# Sticking probability from the decay length in a lateral channel

A precursor diffuses into a flat cavity and deposits on floor and roof. The film thins with distance from the mouth. Its decay length $\lambda$ gives the sticking probability

$$s=\frac{2HD}{\bar v\,\lambda^2}.$$

The derivation has three parts: a wall law, a balance along the channel, and the elimination of the wall rate constant between them.

## 1. Geometry, symbols, premises

The cavity occupies $0<x<L$ and $0<y<H$. Its mouth is at $x=0$ and its closed end at $x=L$. The floor is at $y=0$, and the underside of the membrane is at $y=H$.

- $n(x)$: number density of the depositing species, averaged over the height.
- $J(x)$: its flux along $+x$, averaged over the height, in molecules per area and time.
- $\Gamma(x)$: net flux into one wall, counted positive into the wall.
- $D$: effective diffusivity along the channel.
- $k$: wall rate constant, defined by $\Gamma=kn$, with the dimension of a velocity.
- $s$: probability that a molecule arriving at a wall is irreversibly captured there.
- $\bar v$: mean molecular speed (mean of the magnitude of the velocity).

Premises:

1. One species deposits, by a first-order wall reaction. Floor and roof have the same $s$, independent of $x$ and of coverage.
2. The gas is isothermal at the wall temperature $T$. There is no net gas flow and no reaction in the gas.
3. Nothing depends on the third coordinate, and loss at side walls is left out.
4. Transport along the channel obeys $J=-D\,dn/dx$ with constant $D$.
5. The density is steady during growth, and the film is thin enough for $H$ to be treated as constant.
6. Sticking is small: results are kept to leading order in $s$. At this order the density at the wall is replaced by the height average $n$, and the velocities at the wall are Maxwellian.

## 2. Arrival flux at a wall

Let $m$ be the molecular mass. For a Maxwellian gas the velocity component $v_y$ has the distribution

$$f(v_y)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_y^2/(2k_BT)} .$$

Molecules with $v_y>0$ move toward the roof. Their flux is

$$\Gamma_{\rm arr}=n\int_0^\infty v_y f(v_y)\,dv_y .$$

With $\int_0^\infty v\,e^{-av^2}dv=1/(2a)$ and $a=m/(2k_BT)$,

$$\Gamma_{\rm arr}=n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=n\sqrt{\frac{k_BT}{2\pi m}} .$$

The mean speed follows from the distribution of the magnitude $v$:

$$\bar v=4\pi\left(\frac{m}{2\pi k_BT}\right)^{3/2}\int_0^\infty v^3e^{-mv^2/(2k_BT)}dv .$$

The integral equals $1/(2a^2)=2(k_BT/m)^2$, so

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

Dividing this by 4 gives $\sqrt{k_BT/(2\pi m)}$. Hence

$$\Gamma_{\rm arr}=\frac{n\bar v}{4}.$$

By symmetry the floor receives the same flux.

## 3. From sticking probability to wall rate constant

A fraction $s$ of the arrivals is captured, so $\Gamma=s\,\Gamma_{\rm arr}$. With the arrival flux of Section 2,

$$\Gamma=\frac{s\bar v}{4}\,n,\qquad k=\frac{s\bar v}{4}. \tag{1}$$

The role of small $s$ is seen in a slightly fuller wall model. Let the arriving molecules fill half of a Maxwellian, with partial density $n_a$. Let those not captured leave diffusely at the same temperature.

- A full Maxwellian of density $n$ has density $n/2$ moving toward the wall and carries $n\bar v/4$. The arriving half therefore carries $n_a\bar v/2$.
- The leaving flux is smaller by the factor $1-s$. The leaving speeds have the same distribution, so the leaving density is $(1-s)n_a$.
- The density at the wall is $n_w=n_a+(1-s)n_a=(2-s)n_a$.

The captured flux, divided by $n_w$, gives

$$k_w=\frac{s\,n_a\bar v/2}{(2-s)\,n_a}=\frac{s\bar v}{2(2-s)}
=\frac{s\bar v}{4}\left(1+\frac s2+\dots\right).$$

The leading term is equation (1). The relative correction starts at $s/2$.

## 4. Balance along the channel

Let $j_x$ and $j_y$ be the local flux components. Without sources in the gas, steady conservation reads

$$\frac{\partial j_x}{\partial x}+\frac{\partial j_y}{\partial y}=0 .$$

Integrate over $y$ from 0 to $H$:

$$\frac{d}{dx}\int_0^H j_x\,dy+j_y(H)-j_y(0)=0 .$$

The first integral is $HJ$. The flux into the roof is $j_y(H)=\Gamma$. The flux into the floor points along $-y$, so $-j_y(0)=\Gamma$. Therefore

$$H\frac{dJ}{dx}=-2\Gamma .$$

The factor 2 counts the two reactive walls. Insert $J=-D\,dn/dx$ and $\Gamma=kn$:

$$HD\,\frac{d^2n}{dx^2}=2kn .$$

Define

$$\lambda=\sqrt{\frac{HD}{2k}} . \tag{2}$$

The balance becomes $n''=n/\lambda^2$.

## 5. Density profile and the long channel

The general solution is a combination of $e^{x/\lambda}$ and $e^{-x/\lambda}$. Two conditions fix it:

- at the mouth, $n(0)=n_0$;
- at the closed end, $J(L)=0$, so $n'(L)=0$. Deposition on the small end face is left out.

The function $\cosh[(L-x)/\lambda]$ solves the equation and has zero slope at $x=L$. Scaling it to $n_0$ at the mouth gives

$$n(x)=n_0\,\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)} .$$

Write the hyperbolic cosines as exponentials and divide numerator and denominator by $e^{L/\lambda}$:

$$n(x)=n_0\,\frac{e^{-x/\lambda}+e^{-(2L-x)/\lambda}}{1+e^{-2L/\lambda}} .$$

At fixed $x$ and $L/\lambda\to\infty$,

$$n(x)=n_0e^{-x/\lambda}.$$

For finite $L$, the local decay length $\ell(x)=-n/n'$ measures the influence of the closed end:

$$\ell(x)=\lambda\coth\frac{L-x}{\lambda},\qquad
\frac{\ell(x)}{\lambda}-1=\frac{2}{e^{2(L-x)/\lambda}-1} .$$

This excess grows toward the closed end. Between two measuring points it is therefore largest at the deeper one.

**Check by total balance.** The molecules entering the long channel per unit width and time number $HJ(0)=HDn_0/\lambda$. Those deposited number

$$2k\int_0^\infty n_0e^{-x/\lambda}dx=2kn_0\lambda .$$

Equality requires $\lambda^2=HD/(2k)$, which is equation (2).

## 6. From film thickness to sticking probability

Let $\Omega$ be the volume of solid formed per captured molecule. After deposition time $t$, the film on each wall has thickness

$$d(x)=\Omega k\,n(x)\,t=d(0)\,e^{-x/\lambda}.$$

The constants $\Omega$, $k$, $n_0$ and $t$ enter the prefactor $d(0)$. Two readings $d_1=d(x_1)$ and $d_2=d(x_2)$, with $x_2>x_1$, remove it:

$$\frac{d_1}{d_2}=e^{(x_2-x_1)/\lambda},\qquad
\lambda=\frac{x_2-x_1}{\ln(d_1/d_2)} . \tag{3}$$

Solve equation (2) for the rate constant:

$$k=\frac{HD}{2\lambda^2}.$$

Equation (1) gives $s=4k/\bar v$. Hence

$$\boxed{\,s=\frac{2HD}{\bar v\,\lambda^2}\,} \tag{4}$$

Dimensions: $HD$ has length$^3$/time, and so has $\bar v\lambda^2$. The ratio is a pure number.

Consequences:

- **One reactive wall.** If the membrane is inert, the balance contains $k$ in place of $2k$. Then $\lambda^2=HD/k$ and $s=4HD/(\bar v\lambda^2)$. The same measured $\lambda$ then means twice the sticking probability.
- **Error in the decay length.** At fixed $H$, $D$ and $\bar v$, $\delta s/s=-2\,\delta\lambda/\lambda$ to first order.
- **Role of the diffusivity.** The profile determines $s/D=2H/(\bar v\lambda^2)$. A value of $s$ requires a value of $D$, and a relative error in $D$ passes unchanged to $s$.

## 7. The same result as a random walk with capture

Per unit area of channel there are $nH$ molecules, and the two walls together receive $2\,n\bar v/4$ arrivals per unit time. The arrival rate per molecule is

$$\frac{n\bar v/2}{nH}=\frac{\bar v}{2H}.$$

Each arrival ends in capture with probability $s$. The capture rate per molecule is $s\bar v/(2H)$. With capture as the only loss, that is, without escape through the mouth, the mean lifetime is

$$\tau=\frac{2H}{s\bar v}.$$

With equation (4), $D\tau=2HD/(s\bar v)=\lambda^2$. The decay length is thus $\lambda=\sqrt{D\tau}$.

For independent arrivals and again without escape, the mean number up to and including capture is

$$\sum_{j=1}^{\infty}j\,s(1-s)^{j-1}=\frac1s .$$

## 8. Check of the height average

Section 4 replaced the wall density by the height average. A model with isotropic diffusivity $D$ shows what this step leaves out.

Measure $y$ from the midplane in this section, so the walls lie at $y=\pm H/2$. The local density $N(x,y)$ obeys

$$\frac{\partial^2N}{\partial x^2}+\frac{\partial^2N}{\partial y^2}=0,\qquad
-D\frac{\partial N}{\partial y}=kN\quad\text{at }y=\frac H2 ,$$

with the mirror condition at $y=-H/2$. Try

$$N=A\cos(qy)\,e^{-qx}.$$

The two second derivatives are $q^2N$ and $-q^2N$, so their sum vanishes. The wall condition gives $Dq\sin(qH/2)=k\cos(qH/2)$. With $u=qH/2$,

$$u\tan u=b,\qquad b=\frac{kH}{2D}. \tag{5}$$

The root in $0<u<\pi/2$ keeps the density positive across the whole height. Its decay length is $1/q=H/(2u)$.

For small $u$, $u\tan u=u^2+u^4/3+\dots$, so $u^2=b-b^2/3+\dots$ and

$$\frac1{q^2}=\frac{H^2}{4u^2}=\frac{H^2}{4b}\left(1+\frac b3+\dots\right)
=\frac{HD}{2k}\left(1+\frac b3+\dots\right).$$

The leading term is again equation (2). With equation (1), $b=s\bar vH/(8D)$, which is of first order in $s$ at fixed $H$, $D$ and $\bar v$. The correction $b/3$ here and the correction $s/2$ of Section 3 are thus of the same order in $s$. Equation (4) keeps neither.

## 9. Illustration: SiO$_2$ from TEOS under a membrane

Consider a model cavity of height 500 nm and length 200 µm, with SiO$_2$ deposited from tetraethoxysilane (TEOS) on floor and membrane. The model takes the intact TEOS molecule as the depositing species.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 1000 K | given |
| molecular mass $m$ | 208.33 amu | given |
| film at $x_1=$ 10 µm | 6 nm | made-up reading |
| film at $x_2=$ 30 µm | 2 nm | made-up reading |
| effective diffusivity $D$ | 1 cm$^2$/s | assumed |

**Decay length.** Equation (3) gives $\lambda=$ 18.2 µm.

**Mean speed.** The formula of Section 2 gives $\bar v=$ 319 m/s.

**Sticking probability.** Equation (4) gives

$s=$ 9.46 × 10⁻⁴.

The corresponding wall rate constant is $k=$ 0.0754 m/s. With capture as the only loss, as in Section 7, a molecule makes on average 1060 wall arrivals up to and including capture, and its mean lifetime is 3.31 × 10⁻⁶ s.

**Checks of the premises:**

- Small sticking: the relative correction $s/2$ of the wall model is 4.7 × 10⁻⁴.
- Height average: equation (5) has $b=$ 1.9 × 10⁻⁴, and the relative correction to $\lambda^2$ is $b/3=$ 6.3 × 10⁻⁵.
- Long channel: at $x_2$ the closed end lengthens the local decay length by the fraction 1.5 × 10⁻⁸.
- Constant height: extrapolated to the mouth, the film is 10.4 nm thick on each wall. The two films together take up 4.16 percent of $H$ there, and less deeper inside.

The value of $s$ belongs to this model, since it rests on the assumed $D$. For another diffusivity, with the same readings and temperature, it scales in proportion to $D$.

The plot below shows the long-channel film thickness on each wall for three sticking probabilities, with $H=$ 500 nm, $T=$ 1000 K, $D=$ 1 cm$^2$/s and the thickness at the mouth held fixed. The line for the inferred $s$ passes through both readings, while twice this value gives a steeper decay and half of it a flatter one.

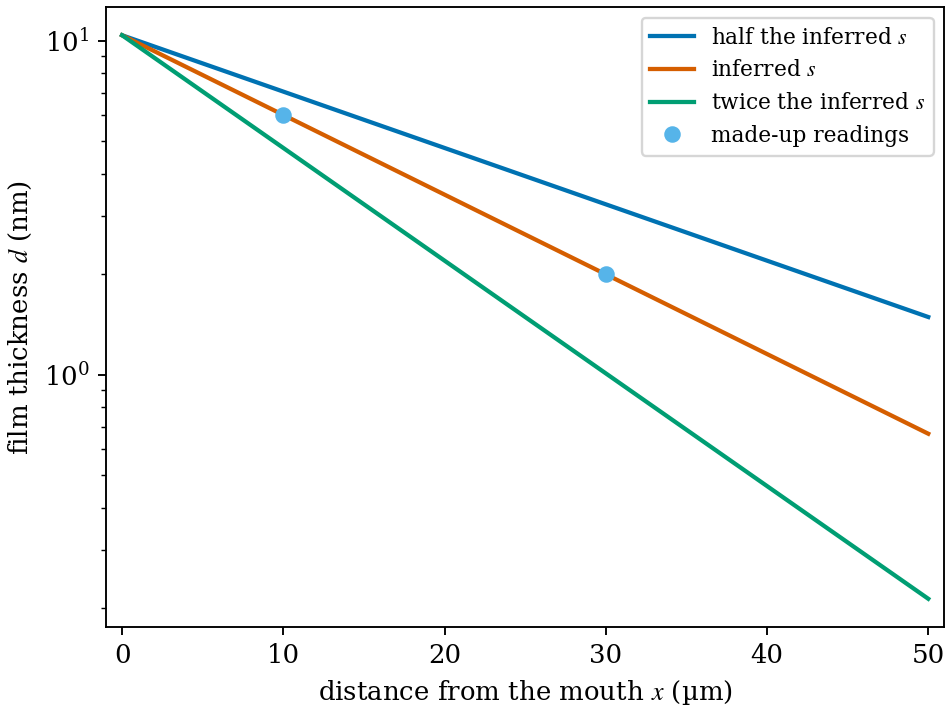

